# Margin comments: how the muon-loop shift of hydrogen 1S responds

**Question.** How do the sign and size of the Uehling shift respond when the loop, the nucleus or the bound state is changed?

**Premises.** Set $\hbar=c=1$ and $\alpha=e^2/4\pi$. A particle of mass $m$ and charge $-e$ occupies a Schrödinger state around a fixed point nucleus of charge $Ze$, with $Z\alpha\ll1$ and $\beta=Z\alpha m$. One spin-1/2 loop of mass $M$ and charge $Qe$ acts in first order. The reference is $Z=Q=n=1$, $m=m_e$, $M=\lambda m_e$. The muon mass ratio $\lambda=207$ is assumed, so results containing it are the model's.

**Why the level sinks.** With the charge renormalised at three-momentum transfer $q=0$, the one-loop correction to the Coulomb potential is

$$\delta V(q)=-\frac{4\pi Z\alpha}{q^2}\,\Pi,\qquad \Pi=\frac{2\alpha Q^2}{\pi}\int_0^1 x(1-x)\ln\!\left[1+x(1-x)\frac{q^2}{M^2}\right]dx .$$

Since $\Pi>0$ for $q>0$, the attraction is strengthened.

**Where 4/15 comes from.** For $q\ll M$, linearising the logarithm and using $\int_0^1x^2(1-x)^2dx=1/30$ gives $\Pi=\alpha Q^2q^2/(15\pi M^2)$. The $q^2$ cancels, leaving the contact potential $-4\alpha Q^2Z\alpha\,\delta^3(\mathbf r)/(15M^2)$. With $|\psi(0)|^2=\beta^3\delta_{l0}/(\pi n^3)$,

$$\Delta E_c=-\frac{4\alpha}{15\pi}\,Q^2(Z\alpha)^4\,\frac{m^3}{M^2n^3}\,\delta_{l0}.\tag{1}$$

For the reference, $\Delta E_c/h=-5.06$ kHz.

**Predict first.** The shift is the potential's volume integral times the density at the nucleus.

- **Double $Q$.** The loop has two vertices, so the lowering quadruples. Reversing $Q$ changes nothing.
- **Double $Z$.** The source doubles and the density grows eightfold: a factor 16.
- **Use an electron loop.** The potential is $1/r$ times a function of $Mr$, so its volume integral scales as $M^{-2}$. The lowering grows by $\lambda^2$.
- **Bind a muon.** The orbit shrinks by $\lambda$, and the lowering grows by $\lambda^3$.
- **Let the proton move.** The reduced mass replaces $m$ and the orbit swells, giving a factor $(1+m_e/m_p)^{-3}$.
- **Excite the atom.** The density at the nucleus falls to 1/8 in 2S and vanishes in 2P.

**Then calculate.** For 2S, (1) gives −0.633 kHz with the muon loop and −27.1 MHz with the electron loop. For 1S, keep the whole logarithm. The density has the Fourier transform $(1+q^2/4\beta^2)^{-2}$, so

$$\Delta E=-\frac{2Z\alpha}{\pi}\int_0^\infty\frac{\Pi\,dq}{(1+q^2/4\beta^2)^2}.$$

Put $s=q/2\beta$, $\kappa=\beta/M$ and $a=2\kappa\sqrt{x(1-x)}$, and use

$$\int_0^\infty\frac{\ln(1+a^2s^2)}{(1+s^2)^2}\,ds=\frac\pi2\,g(a),\qquad g(a)=\ln(1+a)-\frac{a}{1+a}.$$

Then

$$\Delta E=\Delta E_c\,F(\kappa),\qquad F=\frac{15}{\kappa^2}\int_0^1x(1-x)\,g(a)\,dx .\tag{2}$$

The table gives the 1S shifts from (2) and their ratios to the reference.

| Change | Predicted ratio | Calculated ratio | $\Delta E/h$ (kHz) |
|---|---|---|---|
| None | 1 | 1 | −5.06 |
| $Q=2$ | 4 | 4.0000 | −20.3 |
| $Z=2$ | 16 | 15.999 | −81.0 |
| $M=m_e$ | 42849 | 42470 | −2.15 × 10⁵ |
| $m=\lambda m_e$ | 8.8697 × 10⁶ | 8.7913 × 10⁶ | −4.45 × 10⁷ |
| Moving proton | 0.99837 | 0.99837 | −5.06 |

**Why the predictions hold.** Since $g(0)=0$ and $g'(a)=a/(1+a)^2$, the function $g$ is positive and lies between $a^2/2-2a^3/3$ and $a^2/2$. Hence

$$\max\!\left(0,\;1-\frac{25\pi}{64}\kappa\right)<F<1 .$$

No listed change reverses the 1S shift, and (1) overestimates its magnitude by a fraction that vanishes as $\kappa\to0$. The electron-loop and bound-muon rows share $\kappa=\alpha$, hence $F=0.9911$.

**One further change.** Keep the muon bound and switch to the electron loop. Equation (1) predicts another factor $\lambda^2$, but now $\kappa=1.51$: the orbit scale $1/\beta$ is smaller than the loop scale $1/M$, so the growth should be weaker. Equation (2) gives $F=0.302$ and a factor 1.31 × 10⁴ instead of 4.28 × 10⁴.

A plateau at the contact value $F=1$ gives way to a fall towards zero around $\kappa\sim1$, where the orbit and loop scales meet. The plot shows the 1S factor $F$ from (2), which depends on $Z$, $m$ and $M$ only through $\kappa$, together with its lower bound. Every row of the table has $\kappa\le\alpha$ and lies on the plateau, whereas the bound muon with an electron loop, at $\kappa=1.51$, is well down the slope.

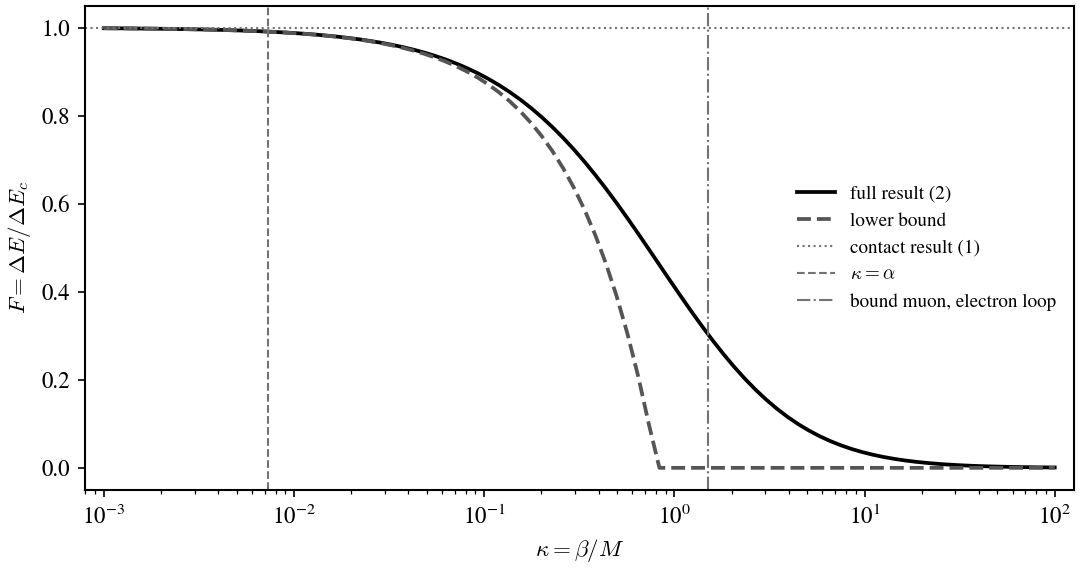

